# Cumulant reweighting of boosted dynamics: two sites and one mode

## 1. Conventions

- Classical coordinates $q$, potential $U(q)$, temperature $T$, $\beta=1/k_BT$.
- The boosted run samples $U^*=U+\Delta V$ at the same $T$. A star marks its quantities.
- $s$ is the value of the collective variable $\xi(q)$. For a continuous variable,

$$Z_s=\int dq\,\delta(\xi(q)-s)\,e^{-\beta U(q)},\qquad F(s)=-k_BT\ln Z_s .$$

- For a discrete variable the delta function becomes a restriction to the configurations with label $s$.
- $Z^*_s$ and $F^*(s)$ are defined in the same way with $U^*$.
- A fixed reference measure makes $Z_s$ a pure number. It is the same for all $s$ and for both potentials.
- $\langle\cdot\rangle_s$ is the average over the **boosted** ensemble at fixed $s$.

If $F$ and $F^*$ are instead taken from normalised populations, each shifts by a constant independent of $s$. Differences between values of $s$ are unaffected.

## 2. General statement

Insert $U=U^*-\Delta V$ into $Z_s$:

$$Z_s=\int dq\,\delta(\xi-s)\,e^{-\beta U^*}e^{\beta\Delta V}=Z^*_s\,\langle e^{\beta\Delta V}\rangle_s .$$

Take $-k_BT\ln$ of both sides:

$$F(s)=F^*(s)-k_BT\ln\langle e^{\beta\Delta V}\rangle_s. \tag{1}$$

The premise is that the average is finite. No form of $\Delta V$ has been assumed.

Let $c_n(s)$ be the cumulants of $\Delta V$ at fixed $s$, with $c_1=\langle\Delta V\rangle_s$ and $c_2=\sigma_s^2=\mathrm{var}(\Delta V)_s$. Where the cumulant series converges,

$$F(s)=F^*(s)-\langle\Delta V\rangle_s-\frac{\beta}{2}\sigma_s^2-\frac{\beta^2}{6}c_3(s)-\dots \tag{2}$$

**Gaussian case.** Let $\Delta V$ at fixed $s$ be normal with mean $m$ and variance $\sigma^2$. Completing the square gives

$$\beta y-\frac{(y-m)^2}{2\sigma^2}=\beta m+\frac{\beta^2\sigma^2}{2}-\frac{(y-m-\beta\sigma^2)^2}{2\sigma^2}.$$

The last term integrates to the normalisation, so

$$\langle e^{\beta\Delta V}\rangle=e^{\beta m+\beta^2\sigma^2/2}. \tag{3}$$

Series (2) then ends at the variance term.

## 3. The smallest Gaussian model

Take a model point defect in a gate oxide with two configurations, $s=A,B$. One displacement $x$ of the surrounding lattice accompanies it:

$$U(s,x)=\varepsilon_s+\tfrac12\kappa x^2,\qquad \Delta V(s,x)=a_s+g_sx .$$

The bias is linear in $x$ and may take either sign. Choose the measure $dx/\ell$ with $\ell=\sqrt{2\pi k_BT/\kappa}$. Then $Z_s=e^{-\beta\varepsilon_s}$, and the answer to be recovered is

$$F(s)=\varepsilon_s .$$

**Boosted run.** Complete the square in $U^*$:

$$U^*=\varepsilon_s+a_s-\frac{g_s^2}{2\kappa}+\frac{\kappa}{2}\left(x+\frac{g_s}{\kappa}\right)^2 .$$

Hence $x$ is normal at fixed $s$, with mean $-g_s/\kappa$ and variance $k_BT/\kappa$. It follows that

$$F^*(s)=\varepsilon_s+a_s-\frac{g_s^2}{2\kappa},\qquad \langle\Delta V\rangle_s=a_s-\frac{g_s^2}{\kappa},\qquad \sigma_s^2=\frac{g_s^2k_BT}{\kappa}. \tag{4}$$

**Reweighting, order by order.**

- First order: $F^*-\langle\Delta V\rangle_s=\varepsilon_s+g_s^2/(2\kappa)$.
- Variance term: $-\beta\sigma_s^2/2=-g_s^2/(2\kappa)$.
- Sum: $\varepsilon_s$.

The second order returns $F(s)$ for every $a_s$, $g_s$, $\kappa>0$ and $T>0$. The first order leaves an error $g_s^2/(2\kappa)$, which cancels from the difference between the sites if $g_A^2=g_B^2$.

**Numbers.** The temperature is $T=$ 600 K, so $k_BT=$ 51.7 meV. The assumed parameters are:

- $\kappa=$ 2.0 eV Å$^{-2}$;
- $\varepsilon_A=$ 0.05 eV and $\varepsilon_B=$ 0.17 eV;
- $a_A=$ 0.35 eV and $a_B=$ 0.30 eV;
- $g_A=$ 0.30 eV/Å and $g_B=$ 0.50 eV/Å.

All energies in the table are in meV.

| Quantity | $A$ | $B$ | $B-A$ |
|---|---|---|---|
| $F^*$ | 377.5 | 407.5 | 30.0 |
| $\langle\Delta V\rangle_s$ | 305.0 | 175.0 | -130.0 |
| $\beta\sigma_s^2/2$ | 22.5 | 62.5 | 40.0 |
| First order | 72.5 | 232.5 | 160.0 |
| Second order | 50.0 | 170.0 | 120.0 |
| $F=\varepsilon_s$ | 50.0 | 170.0 | 120.0 |

The equilibrium fraction in $B$ is $1/(1+e^{\beta(F_B-F_A)})$. It is 0.0894 without the boost and 0.359 with it. The boost therefore raises the population of the less stable site in this model.

## 4. Which ensemble supplies the averages

Let $\langle\cdot\rangle_{0,s}$ be the average over the **unboosted** ensemble at fixed $s$. From $Z^*_s=Z_s\langle e^{-\beta\Delta V}\rangle_{0,s}$,

$$F(s)=F^*(s)+k_BT\ln\langle e^{-\beta\Delta V}\rangle_{0,s}
=F^*(s)-\langle\Delta V\rangle_{0,s}+\frac\beta2\mathrm{var}_0(\Delta V)_s-\dots \tag{5}$$

The variance term has the opposite sign to that in (2).

In the model, the unboosted $x$ has mean zero and variance $k_BT/\kappa$. Thus $\langle\Delta V\rangle_{0,s}=a_s$ and $\mathrm{var}_0=g_s^2k_BT/\kappa$. Equation (5) gives

$$\varepsilon_s+a_s-\frac{g_s^2}{2\kappa}-a_s+\frac{g_s^2}{2\kappa}=\varepsilon_s .$$

Putting unboosted averages into (2) would give $\varepsilon_s-g_s^2/\kappa$ instead. For site $B$ this is too low by 125.0 meV.

## 5. Sampling error

Let site $s$ hold $N$ independent boosted samples with weights $w_i=e^{\beta\Delta V_i}$. Define the effective sample number

$$N_{\rm eff}=\frac{(\sum_iw_i)^2}{\sum_iw_i^2}.$$

For large $N$, replace the sums by $N$ times their expectations. Write $u_s=\beta^2\sigma_s^2$. Equation (3), used at $\beta$ and at $2\beta$, gives

$$N_{\rm eff}\simeq N\frac{\langle w\rangle^2}{\langle w^2\rangle}
=N\frac{e^{2\beta m+u}}{e^{2\beta m+2u}}=Ne^{-u}. \tag{6}$$

Now compare two estimators of $F(s)$, with $F^*(s)$ taken as known.

**Direct estimator.** Use $F^*-k_BT\ln\bar w$, where $\bar w$ is the sample mean of the weights. Linearising the logarithm gives, to leading order in $1/N$,

$$\mathrm{var}_{\rm dir}=\frac{(k_BT)^2}{N}\,\frac{\mathrm{var}(w)}{\langle w\rangle^2}=\frac{(k_BT)^2}{N}\,(e^u-1). \tag{7}$$

**Cumulant estimator.** Use $F^*-\hat m-\beta\hat v/2$, with the sample mean $\hat m$ and the unbiased sample variance $\hat v$. For normal samples these two are independent, with variances $\sigma^2/N$ and $2\sigma^4/(N-1)$. Therefore

$$\mathrm{var}_{\rm cum}=\frac{\sigma^2}{N}+\frac{\beta^2\sigma^4}{2(N-1)}
\simeq\frac{(k_BT)^2}{N}\left(u+\frac{u^2}{2}\right), \tag{8}$$

again to leading order in $1/N$.

The bracket in (8) consists of the first two terms of the series for $e^u-1$. The omitted terms $u^n/n!$, $n\ge3$, are positive for $u>0$. For Gaussian $\Delta V$ the cumulant estimator thus has the smaller leading variance.

**Numbers.** Take $N=$ 1000 samples in each site.

| Quantity | $A$ | $B$ |
|---|---|---|
| $u_s=g_s^2/(\kappa k_BT)$ | 0.870 | 2.42 |
| $N_{\rm eff}$ from (6) | 419 | 89.1 |
| Standard error, direct (meV) | 1.93 | 5.23 |
| Standard error, cumulant (meV) | 1.83 | 3.78 |

## 6. The quadratic boost

Gaussian accelerated dynamics uses, with $k>0$,

$$\Delta V=\tfrac12k(E-U)^2\quad(U\le E),\qquad \Delta V=0\quad(U>E).$$

Here $U$ is the potential term that receives the boost. Let its values lie between $U_{\min}$ and $U_{\max}$. For two values $U_i<U_j\le E$,

$$U^*_j-U^*_i=(U_j-U_i)\left[1-k\left(E-\frac{U_i+U_j}{2}\right)\right]. \tag{9}$$

Now impose

$$U_{\max}\le E\le U_{\min}+\frac1k . \tag{10}$$

- The midpoint is below $U_{\max}\le E$, so the bracket is smaller than 1.
- The midpoint is above $U_{\min}\ge E-1/k$, so the bracket is positive.

The boost preserves the order of the energies and shrinks every gap. An $E$ that satisfies (10) exists if $k\le1/(U_{\max}-U_{\min})$.

**The accelerated-dynamics form.** For $\Delta V=(E-U)^2/(\alpha+E-U)$ with $\alpha>0$ and $U<E$,

$$\frac{dU^*}{dU}=\frac{\alpha^2}{(\alpha+E-U)^2}. \tag{11}$$

This lies between 0 and 1, so order is preserved and gaps shrink below $E$ for every $\alpha>0$. Equation (1) applies to both forms.

**Gaussianity.** The quadratic boost is never negative. A normal variable with nonzero variance has a nonzero probability of being negative. The quadratic boost therefore cannot make $\Delta V$ strictly normal with nonzero variance, and the end of series (2) at second order has to be checked separately.

## 7. Four levels: the truncation error in closed form

Keep the two sites, but replace the mode by two discrete configurations per site, each of weight one. The whole energy is boosted. The assumed energies are

- site $A$: 0.05 eV and 0.20 eV;
- site $B$: 0.15 eV and 0.45 eV.

The assumed boost has $k=$ 2 eV$^{-1}$ and $E=$ 0.50 eV. Condition (10) allows $E$ from 0.45 eV to 0.550 eV, so it is met.

| Level | $U$ (meV) | $\Delta V$ (meV) | $U^*$ (meV) |
|---|---|---|---|
| $A1$ | 50.0 | 202.5 | 252.5 |
| $B1$ | 150.0 | 122.5 | 272.5 |
| $A2$ | 200.0 | 90.0 | 290.0 |
| $B2$ | 450.0 | 2.5 | 452.5 |

The order survives, and each gap between neighbouring rows is smaller in $U^*$ than in $U$.

At fixed $s$, let $p$ be the boosted probability of the lower level, and let $D=\Delta V_1-\Delta V_2$:

$$p=\frac{1}{1+e^{-\beta(U^*_2-U^*_1)}} .$$

The boost takes two values, so

$$\langle e^{\beta\Delta V}\rangle_s=e^{\beta\Delta V_2}\left(1-p+pe^{\beta D}\right),$$

$$c_1=\Delta V_2+pD,\qquad c_2=p(1-p)D^2,\qquad c_3=p(1-p)(1-2p)D^3. \tag{12}$$

The closed form in (1) returns $F(s)=-k_BT\ln(e^{-\beta U_1}+e^{-\beta U_2})$. The truncated series gives the following, in meV:

| Estimate of $F(s)$ | $A$ | $B$ | $B-A$ |
|---|---|---|---|
| $F^*$, no correction | 232.1 | 270.9 | 38.8 |
| First order | 66.3 | 152.0 | 85.7 |
| Second order | 39.4 | 148.0 | 108.6 |
| Third order | 46.2 | 150.9 | 104.8 |
| Equation (1) | 47.2 | 149.8 | 102.6 |

In both sites $p>1/2$ and $D>0$, so $c_3<0$. The second-order value lies below $F(s)$ in both sites, and adding the third cumulant reduces the absolute error in both.

The truncated estimates for site $A$ separate from the exact $F(A)$ as the boost grows: first order rises above it, second order falls below it, and third order stays closest. They are plotted against the boost strength $k$, with the site's two energies, $E=$ 0.50 eV and $T=$ 600 K held fixed.

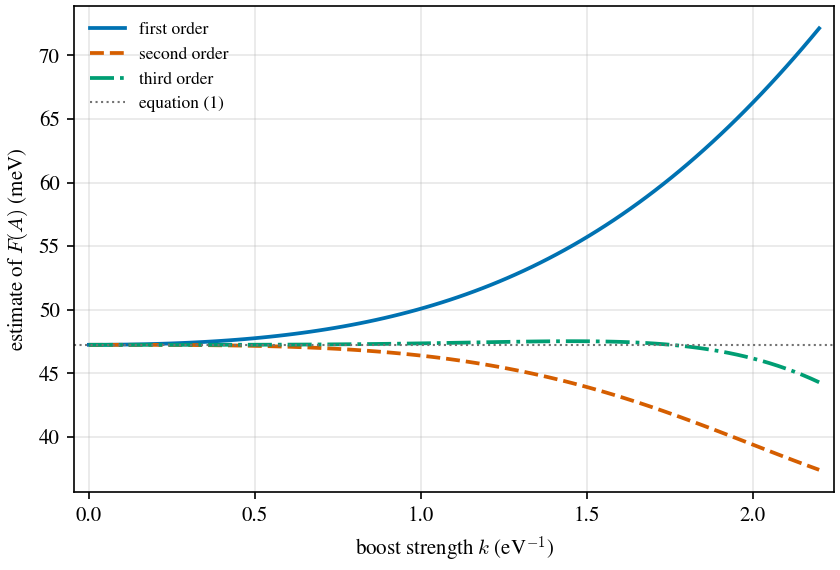

The effective sample fraction also departs from the Gaussian formula. For site $A$ the ratio $\langle w\rangle^2/\langle w^2\rangle$ is 0.745, whereas $e^{-\beta^2c_2}$ is 0.353. Equation (6) therefore underestimates $N_{\rm eff}$ for this two-valued boost.

## 8. Comparison with the general statement

| Statement | Premise | Model result |
|---|---|---|
| Equation (1) | finite average | holds in both models |
| Series ends at second order | $\Delta V$ normal at fixed $s$ | linear bias on a harmonic mode: $F(s)=\varepsilon_s$ |
| $N_{\rm eff}\simeq Ne^{-\beta^2\sigma_s^2}$ | the same, independent samples, large $N$ | $u_s=g_s^2/(\kappa k_BT)$ |
| Order kept, gaps reduced | condition (10) | holds for the four levels |

## 9. Problems

**1.** How many independent samples in site $B$ of the Gaussian model give $N_{\rm eff}=$ 100?

*Solution.* Invert (6): $N=N_{\rm eff}e^{u_B}=$ 1120.

**2.** In the four-level model, raise $k$ to an assumed 8 eV$^{-1}$ at the same $E$. What happens to levels $A1$ and $B1$, and does (1) still hold?

*Solution.* The bracket in (9) becomes −2.20. It is negative, so the order reverses: $U^*_{A1}=$ 860.0 meV lies above $U^*_{B1}=$ 640.0 meV. Condition (10) fails, since at this $E$ it requires $k\le1/(E-U_{\min})=$ 2.22 eV$^{-1}$. Equation (1) still holds, because its derivation did not use the order of the levels.

**3.** In the Gaussian model, choose $a_B-a_A$ so that the boosted profile is flat.

*Solution.* Set $F^*(A)=F^*(B)$ in (4):

$$a_B-a_A=\varepsilon_A-\varepsilon_B+\frac{g_B^2-g_A^2}{2\kappa}.$$

The parameters of section 3 give -80.0 meV. The variances in (4) do not contain $a_s$, so this choice leaves $u_s$ unchanged.